Run length of the residual chart for a shifted AR(1) process

A control chart on residuals watches the part of each reading that the previous reading did not predict. When the process mean moves and stays moved, this chart meets the full shift once and a changed shift from then on. The six problems below turn that fact into an average run length and apply it to the current efficiency of a copper plating bath. Cover each solution until you have written down a prediction.

Model and conventions

Wafers are numbered t = …, −1, 0, 1, 2, …, and xₜ is the reading on wafer t. Before the shift the readings follow a stationary first-order autoregressive process, AR(1):

xₜ − μ = f (xₜ₋₁ − μ) + eₜ, with −1 < f < 1.

The innovations eₜ are independent and Gaussian with mean 0 and standard deviation σ. The values μ, f and σ are known. The chart forecasts wafer t as μ + f (xₜ₋₁ − μ) and plots the residual

rₜ = (xₜ − μ) − f (xₜ₋₁ − μ).

It gives an alarm when |rₜ| > Lσ, where L is positive and finite. A sustained shift D adds D to the mean of wafer 1 and of every later wafer; f, σ and the forecast rule stay as they were. The run length N counts shifted wafers up to and including the first one that gives an alarm, so an alarm on wafer 1 means N = 1. ARL denotes the mean of N.

Problem 1. What does the residual see?

Find the mean of rₜ for t = 1 and for t ≥ 2, and show that the residuals remain independent after the shift.

Stop and predict: the mean of the readings stays at μ + D. Does the mean of the residuals stay at D?

Solution

Split each reading into three parts: xₜ = μ + D sₜ + zₜ. Here sₜ is 0 for t ≤ 0 and 1 for t ≥ 1, and zₜ is the undisturbed process, which obeys zₜ = f zₜ₋₁ + eₜ. Insert this into the residual:

rₜ = zₜ − f zₜ₋₁ + D (sₜ − f sₜ₋₁)
  = eₜ + D (sₜ − f sₜ₋₁).

For wafer 1, s₁ = 1 and s₀ = 0. For every later wafer both step values are 1. Therefore

r₁ = e₁ + D,
rₜ = eₜ + (1 − f) D for t ≥ 2.

The mean of the residuals is D once and (1 − f)D afterwards. The reason lies in the forecast. For wafer 1 it is built from an unshifted reading, so it contains nothing of D. From wafer 2 on it is built from a shifted reading and already contains fD, which the subtraction removes.

Each residual is one innovation plus a fixed number. Since the innovations are independent, so are the residuals, and each has standard deviation σ. The readings themselves have a different spread. Stationarity of z requires var z = f² var z + σ², so their standard deviation is σ/√(1 − f²). The limits ±Lσ refer to the residuals and use σ.

Problem 2. How likely is an alarm on one wafer?

A residual has mean δσ and standard deviation σ. Find the alarm probability p(δ), and show that it grows with |δ|.

Stop and predict: if the mean of the residual lies exactly on one limit, is the alarm probability below, equal to or above 1/2?

Solution

Divide the residual by σ. The result is Gaussian with mean δ and unit variance, and an alarm occurs when it lies above L or below −L. With the complementary error function erfc, the upper tail of a standard Gaussian beyond y is ½ erfc(y/√2). The distance from the mean to the upper limit is L − δ, and to the lower limit L + δ. Adding the two tails gives

p(δ) = ½ erfc[(L − δ)/√2] + ½ erfc[(L + δ)/√2].

At δ = L the first term is ½ erfc(0) = 1/2 and the second is positive, so the alarm probability is above 1/2.

Exchanging δ and −δ exchanges the two terms, hence p(−δ) = p(δ): a drop and a rise of the same size are equally visible. The derivative is

dp/dδ = {exp[−(L − δ)²/2] − exp[−(L + δ)²/2]} / √(2π).

For δ > 0 we have (L − δ)² < (L + δ)², so the derivative is positive. With the symmetry, p grows with |δ|.

Problem 1 now supplies the two probabilities that matter:

p₁ = p(D/σ) for wafer 1,
p₂ = p((1 − f)D/σ) for each later wafer.

Both lie strictly between 0 and 1, because a Gaussian has weight inside and outside any finite limits.

Problem 3. How long does the chart run on average?

Find the distribution of N and its mean.

Stop and predict: a chart with the same alarm probability p on every wafer has a mean run length 1/p. Here the first wafer is different. Where should p₁ enter, and what must the formula become when p₁ = p₂?

Solution

To pass n wafers without an alarm, the process must escape once with probability 1 − p₁ and then n − 1 times with probability 1 − p₂. The residuals are independent, so the factors multiply:

P(N > 0) = 1,
P(N > n) = (1 − p₁)(1 − p₂)ⁿ⁻¹ for n ≥ 1.

The same independence makes it irrelevant what the chart showed before wafer 1.

The mean of a positive whole-number variable is the sum of P(N > n) over n = 0, 1, 2, …. The term n = 0 contributes 1, and the others form a geometric series with ratio 1 − p₂:

ARL = 1 + (1 − p₁)[1 + (1 − p₂) + (1 − p₂)² + …]

ARL = 1 + (1 − p₁)/p₂.

Read the formula from left to right. The first wafer is counted in every case. With probability 1 − p₁ it gives no alarm, and then a chart with constant alarm probability p₂ starts, which needs 1/p₂ further wafers on average.

For p₁ = p₂ = p the result is 1 + (1 − p)/p = 1/p, as it must be. This case occurs for f = 0, where the residual keeps the whole shift, and for D = 0, where 1/p(0) is the mean distance between false alarms.

Problem 4. How far can one run stray from the mean?

Find the variance of N. Then find the number of wafers within which the alarm has come with a probability of at least q, where p₁ < q < 1.

Stop and predict: suppose p₁ is a little above 1/2 and p₂ is small. What is the median run length, and does the mean lie near it?

Solution

Write N = 1 + BG. The variable B is 1 if wafer 1 gives no alarm and 0 otherwise, so B = 1 has probability 1 − p₁. The variable G is the run length of a chart with constant alarm probability p₂, independent of B.

The mean of G is 1/p₂. For its second moment, look at the first wafer of that chart. With probability p₂ it ends the run; with probability 1 − p₂ the run is 1 + G′, where G′ has the same distribution as G. With ⟨…⟩ for the mean,

⟨G²⟩ = 1 + 2(1 − p₂)⟨G⟩ + (1 − p₂)⟨G²⟩,

which gives ⟨G²⟩ = (2 − p₂)/p₂². Since B² = B,

var N = (1 − p₁)(2 − p₂)/p₂² − (1 − p₁)²/p₂²

var N = (1 − p₁)(1 + p₁ − p₂)/p₂².

For p₁ = p₂ = p this becomes (1 − p)/p², the variance of the geometric distribution.

For the second part, require P(N > n) ≤ 1 − q:

(1 − p₁)(1 − p₂)ⁿ⁻¹ ≤ 1 − q.

Take logarithms and divide by ln(1 − p₂). This number is negative, so the inequality turns round:

n ≥ 1 + ln[(1 − q)/(1 − p₁)] / ln(1 − p₂).

The answer is the smallest whole n that satisfies this.

Now the prediction. If p₁ > 1/2, more than half of all runs end on wafer 1, and the median is 1 whatever p₂ is. The mean contains (1 − p₁)/p₂, which grows without bound as p₂ goes to 0 at fixed p₁. Median and mean can therefore lie far apart.

Problem 5. What does the correlation do?

Keep D ≠ 0, σ and L fixed, and let 0 < f < 1. Show that the ARL lies between 1/p₁ and 1/p₂, and find how it changes with f.

Stop and predict: does a stronger positive correlation make the sustained shift easier or harder to find?

Solution

Since 0 < 1 − f < 1, the later residuals carry a smaller shift than the first. By Problem 2 this means p₂ < p₁. Subtract each candidate from the ARL:

ARL − 1/p₂ = −(p₁ − p₂)/p₂ < 0,
ARL − 1/p₁ = (1 − p₁)(1/p₂ − 1/p₁) > 0.

Hence 1/p₁ < ARL < 1/p₂. Whoever uses the full shift for every wafer obtains 1/p₁ and promises too fast an alarm. Whoever uses the reduced shift for every wafer obtains 1/p₂ and overlooks the better chance on wafer 1.

As f rises, p₁ stays fixed, because the first residual contains the full D for any f. The reduced shift (1 − f)D shrinks, p₂ falls, and the ARL rises. The shift becomes harder to find. In the limit f → 1 the later residuals carry no shift, and

ARL → 1 + (1 − p₁)/p(0).

After a missed first wafer the chart then waits for a false alarm.

For −1 < f < 0 the factor 1 − f exceeds 1. The later residuals carry more than D, so p₂ > p₁ and both inequalities turn round.

Problem 6. Copper plating after an anode change

A model plating cell deposits copper by Cu²⁺ + 2 e⁻ → Cu. Its current efficiency is the fraction of the charge that deposits copper, and it is obtained for each wafer from the gain in mass. Each wafer receives a current of 20 A for 100 s. The efficiency follows the AR(1) model with f = 0.6 and an assumed innovation standard deviation σ of 0.4 percentage points. The chart has limits at ±3σ. An anode change between wafers 0 and 1 lowers the mean gain in mass by 8 mg per wafer and leaves f and σ unchanged. The mass of a copper atom is 63.546 amu.

Find (a) the shift D, (b) the two alarm probabilities, (c) the ARL, and (d) the spread of the run length.

Stop and predict: will the typical run be shorter or longer than the average run?

Solution

(a) A mass m of copper contains m/M atoms, where M is the mass of one atom, and each atom takes up two elementary charges e. With current I and time τ the efficiency is 2em/(MIτ). It is proportional to m, so a loss Δm in the mean mass shifts the mean efficiency by

D = −2e Δm/(MIτ) = −1.21 percentage points.

In units of σ the first residual is shifted by |D|/σ = 3.04, and every later one by (1 − f)|D|/σ = 1.21. The standard deviation of the readings themselves is σ/√(1 − f²) = 0.500 percentage points.

(b) The formula of Problem 2 with L = 3 gives

p₁ = 0.515,
p₂ = 0.0371.

The first shift lies just beyond the limit, so p₁ is above 1/2. The reduced shift lies well inside the limits, and p₂ is less than a tenth of p₁.

(c) The mean run length is

ARL = 1 + (1 − p₁)/p₂ = 14.1 wafers.

The two shortcuts of Problem 5 give 1/p₁ = 1.94 and 1/p₂ = 26.9 wafers, and the ARL lies between them. Without any shift, the mean distance between false alarms is 1/p(0) = 370 wafers. With the same D/σ and f → 1, the ARL would approach 181 wafers.

The ARL is compared with the two shortcuts 1/p₁ and 1/p₂ as f varies, with |D|/σ = 3.04 and L = 3 held fixed. All three agree at f = 0. As f rises, 1/p₁ stays constant while 1/p₂ and the ARL climb steeply, with the ARL always between the two shortcuts.

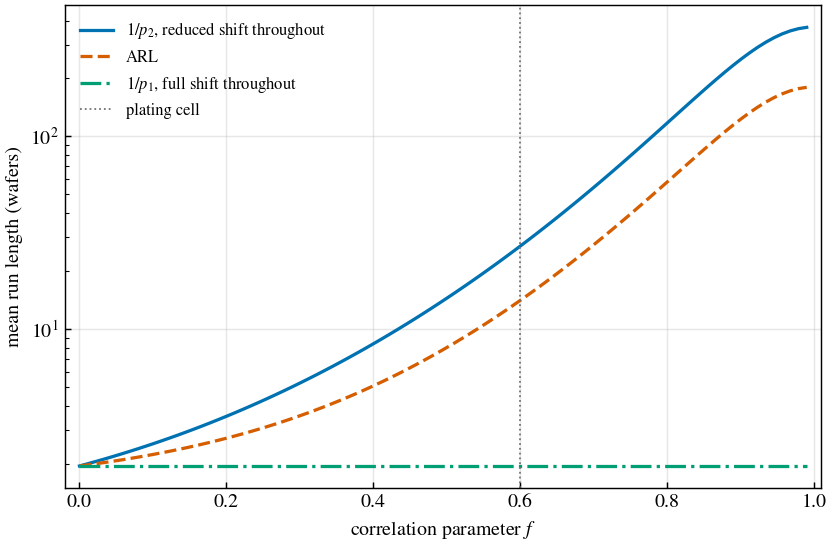

(d) Because p₁ > 1/2, the median run length is 1: the typical run is shorter than the average run. The standard deviation of N is 22.8 wafers, which is larger than the mean. To have the alarm with a probability of at least 0.9, one must wait for 43 wafers.

These numbers describe two kinds of run. With probability 0.515 the first wafer after the anode change gives the alarm. With probability 0.485 it does not, and the mean run length, counted from wafer 1, is then 1 + 1/p₂ = 27.9 wafers. A quiet first wafer is therefore weak evidence that the new anode left the efficiency unchanged: under this shift it occurs in nearly half of all cases.

Last stop: suppose wafer 1 gave no alarm. Does the expected number of further wafers fall as more quiet wafers pass?

It does not. From wafer 2 on, every wafer has the same alarm probability p₂, independent of the past, so the expected remaining number stays at 1/p₂ = 26.9 wafers until the alarm comes.